Dear colleague,

The powder in your flame zone keeps slightly more surface than fully fused spheres would have, because sintering lags behind coagulation. For a constant sintering time τ much shorter than the powder's age t, the relative excess area is (2/5)τ/t to leading order. The six problems below build this law and end with silica at 1900 K.

Conventions. N is the number of particles per gas volume, φ the solid volume per gas volume, and A the particle surface per gas volume. Aₛ is the surface the same N particles would have if each were fused into a sphere. The particles are treated as equal, each with solid volume v = φ/N. Temperature, pressure and φ are constant: there is no dilution, no wall loss and no fresh condensation. k is Boltzmann's constant.

PROBLEM 1. Which process changes the total area?

Let a = A/N be the area of one particle and aₛ that of its fused sphere. Between collisions a relaxes as da/dt = −(a − aₛ)/τ. Two colliding particles stick at a point. Find the equation for A.

Solution. A point contact hides no surface, so a collision turns two areas a into one particle of area 2a. It lowers N but leaves A = Na unchanged. Sintering acts on all N particles and contributes −N(a − aₛ)/τ. With Aₛ = Naₛ,

dA/dt = −(A − Aₛ)/τ.   (1)

Coagulation enters (1) through Aₛ: each merger lowers the area that sintering aims for.

PROBLEM 2. How often do two particles meet?

Take the free-molecular regime, in which particles approach each other on straight lines with independent Maxwell velocities. Let the collision cross-section be that of the fused spheres, of diameter d and mass m, and let each collision stick. Find the collision coefficient β and its dependence on v.

Solution. The relative motion of two equal masses has reduced mass m/2, so the mean relative speed is 4√(kT/(πm)). The spheres touch when their centres are a distance d apart, which gives the cross-section πd². The product is

β = 4d²√(πkT/m).   (2)

Let the index 1 mark the starting particles, with volume v₁, diameter d₁, mass m₁ and coefficient β₁. At fixed density, d² grows as v^(2/3) and m^(−1/2) as v^(−1/2). Hence

β = β₁(v/v₁)^(1/6).   (3)

PROBLEM 3. How does the spherical area fall?

Start with n₁ particles per gas volume. Find N(t) and Aₛ(t).

Solution. There are N²/2 pairs per unit volume squared for large particle numbers, and each merger removes one particle, so dN/dt = −½βN². Since v/v₁ = n₁/N, equation (3) gives for y = N/n₁

dy/dt = −½β₁n₁ y^(11/6).

Therefore d(y^(−5/6))/dt = (5/12)β₁n₁, a constant. Call its inverse

t₁ = 12/(5β₁n₁).   (4)

With y = 1 at the start, y^(−5/6) = 1 + (elapsed time)/t₁. I define the age t as the elapsed time plus t₁. The start is then at t = t₁, and

N = n₁(t/t₁)^(−6/5),   d = d₁(t/t₁)^(2/5).   (5)

The spherical area is Aₛ = Nπd², so

Aₛ = n₁πd₁²(t/t₁)^(−2/5).   (6)

The exponent is the sum of −6/5 from the falling number and +4/5 from the growing area per sphere.

PROBLEM 4. What is the full solution for constant τ?

Let the starting particles be spheres, so that A = Aₛ at t = t₁. Solve (1) with (6) for the relative excess ε = A/Aₛ − 1.

Solution. Put E = A − Aₛ. From (6), dAₛ/dt = −(2/5)Aₛ/t, and (1) becomes

dE/dt = −E/τ + (2/5)Aₛ/t.

The last term is a positive source: the target area recedes and leaves an excess behind. Multiply by e^(t/τ), integrate from t₁, where E = 0, and divide by Aₛ(t):

ε(t) = (2/(5t)) ∫ e^(−(t−s)/τ) (t/s)^(7/5) ds,   s from t₁ to t.   (7)

The factor (t/s)^(7/5) collects Aₛ(s)/Aₛ(t) = (t/s)^(2/5) and the source's 1/s = (1/t)(t/s).

PROBLEM 5. What remains when τ is much shorter than t?

Find ε for δ = τ/t → 0 at fixed t₁/τ, with its first correction.

Solution. For t > 2t₁, split (7) at s = t/2. In the early part the exponential is at most e^(−t/(2τ)). The remaining integral can be done, and the early part is smaller than

(t/t₁)^(2/5) e^(−t/(2τ)).

At fixed t₁/τ this falls faster than any power of δ, so the start is forgotten.

In the late part put s = t − τu. It becomes

(2/5)δ ∫ e^(−u)(1 − δu)^(−7/5) du,   u from 0 to 1/(2δ).

Here δu is at most 1/2, so Taylor's theorem gives (1 − δu)^(−7/5) = 1 + (7/5)δu, with an error bounded by a constant times δ²u². Extending the upper limit to infinity in the two retained terms changes them by exponentially small amounts. Since e^(−u) and u e^(−u) both integrate to 1 from zero to infinity,

ε = (2/5)(τ/t)[1 + (7/5)(τ/t) + O(τ²/t²)].   (8)

The leading order is the result:

A/Aₛ − 1 = (2/5) τ/t.   (9)

You can read (9) as a delay. Equation (6) gives Aₛ(t − τ)/Aₛ(t) = (1 − δ)^(−2/5) = 1 + (2/5)δ + (7/25)δ² + …. To first order, the powder therefore has the area that fused spheres had one sintering time earlier. At second order the delay picture gives 7/25, half the coefficient 14/25 contained in (8).

For use at the bench, (9) inverts to τ = (5/2)tε. The reference area needs no separate sintering model: N spheres of total volume φ have Aₛ = (36π)^(1/3) φ^(2/3) N^(1/3). Under the premises above, A, N, φ and t thus determine τ to leading order.

PROBLEM 6. How much excess area does silica keep at 1900 K?

An isothermal flame zone at 1900 K and 1 atm carries 0.02 % of SiO₂ units relative to the number of gas molecules. One unit has mass 60.08 amu. Treat the powder as a model silica with an assumed density of 2200 kg/m³ and an assumed constant sintering time of 1 ms. Let it start as single-unit spheres of that density. Find the sphere diameter, the specific area and the residual excess at age 50 ms.

Solution. First the start. The ideal-gas law gives n₁ = x p/(kT) = 7.73 × 10¹⁴ cm⁻³, where x is the stated fraction. The volume v₁ = m₁/ρ, with ρ the density, gives d₁ = (6v₁/π)^(1/3) = 0.442 nm. Equation (2) then yields β₁ = 7.12 × 10⁻¹⁰ cm³/s, and (4) yields t₁ = 4.37 µs. This is less than a thousandth of the age, so age and elapsed time differ by less than that fraction.

Next the spheres. Equation (5) gives

N = 1.04 × 10¹⁰ cm⁻³,
d = 18.6 nm.

To check the regime, take gas molecules with an assumed hard-sphere diameter σ = 0.4 nm. Their mean free path kT/(√2 πσ²p) is 364 nm, more than ten times d. The model therefore stays on the free-molecular side, with the gas path longer than the particle diameter.

A sphere has area πd² and mass ρπd³/6, so the specific area of the fused powder is

6/(ρd) = 147 m²/g.

Now the excess. The ratio t/τ is 50, and (9) gives

A/Aₛ − 1 = (2/5)τ/t = 0.800 %.

In specific area this is 1.17 m²/g above the fused spheres. The first correction in (8) raises the relative excess to 0.822 %, and the full integral (7) gives 0.824 %. The leading law is thus 2.9 % below the full model result at this age.

The relative excess area A/Aₛ − 1 is plotted against the age t for this model silica, with 1900 K, 1 atm, a loading of 0.02 %, a density of 2200 kg/m³ and τ = 1 ms held fixed. The full solution climbs to a maximum before t = τ and is still well above the leading law at t = τ. It then drops steeply and merges with the (2/5)τ/t line once the age is many sintering times.

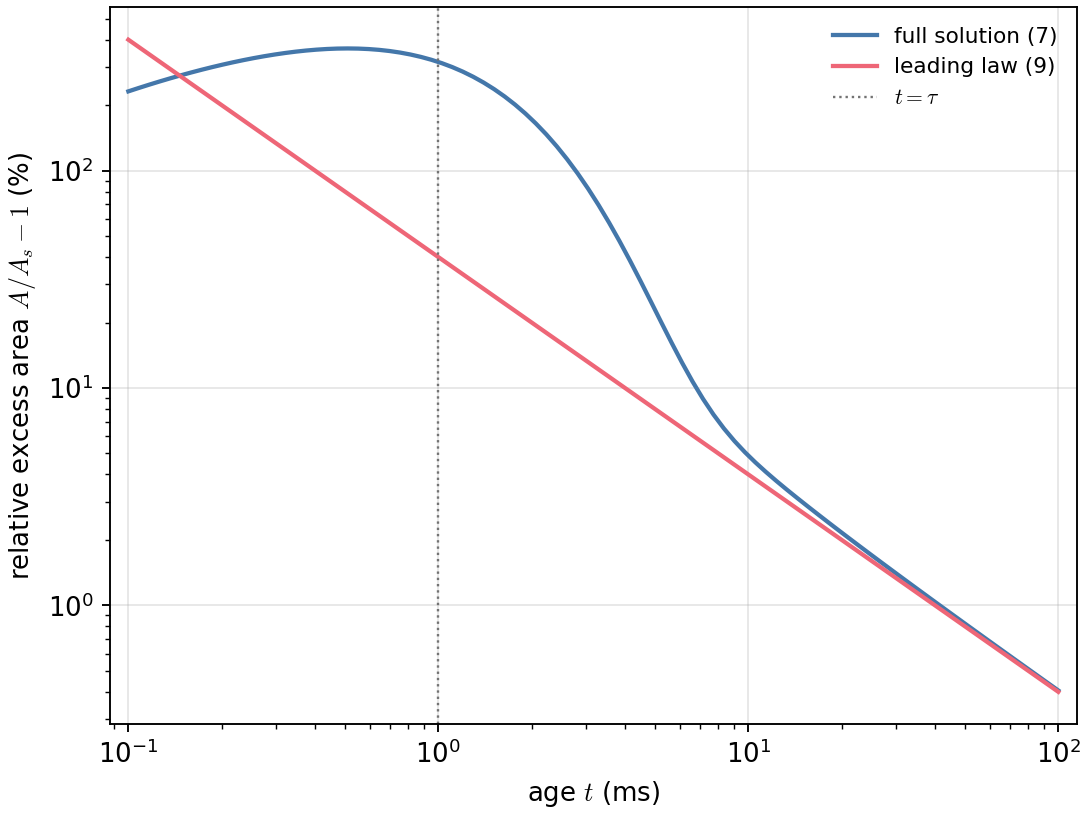

Two consequences help you plan a run within this model. Doubling the age at fixed τ halves the leading relative excess. Doubling the silica loading at fixed age and τ leaves that relative excess unchanged, because n₁ and t₁ cancel from (9). The spheres do grow, however: t₁ halves, d rises by the factor 2^(2/5), and the excess specific area falls by the same factor.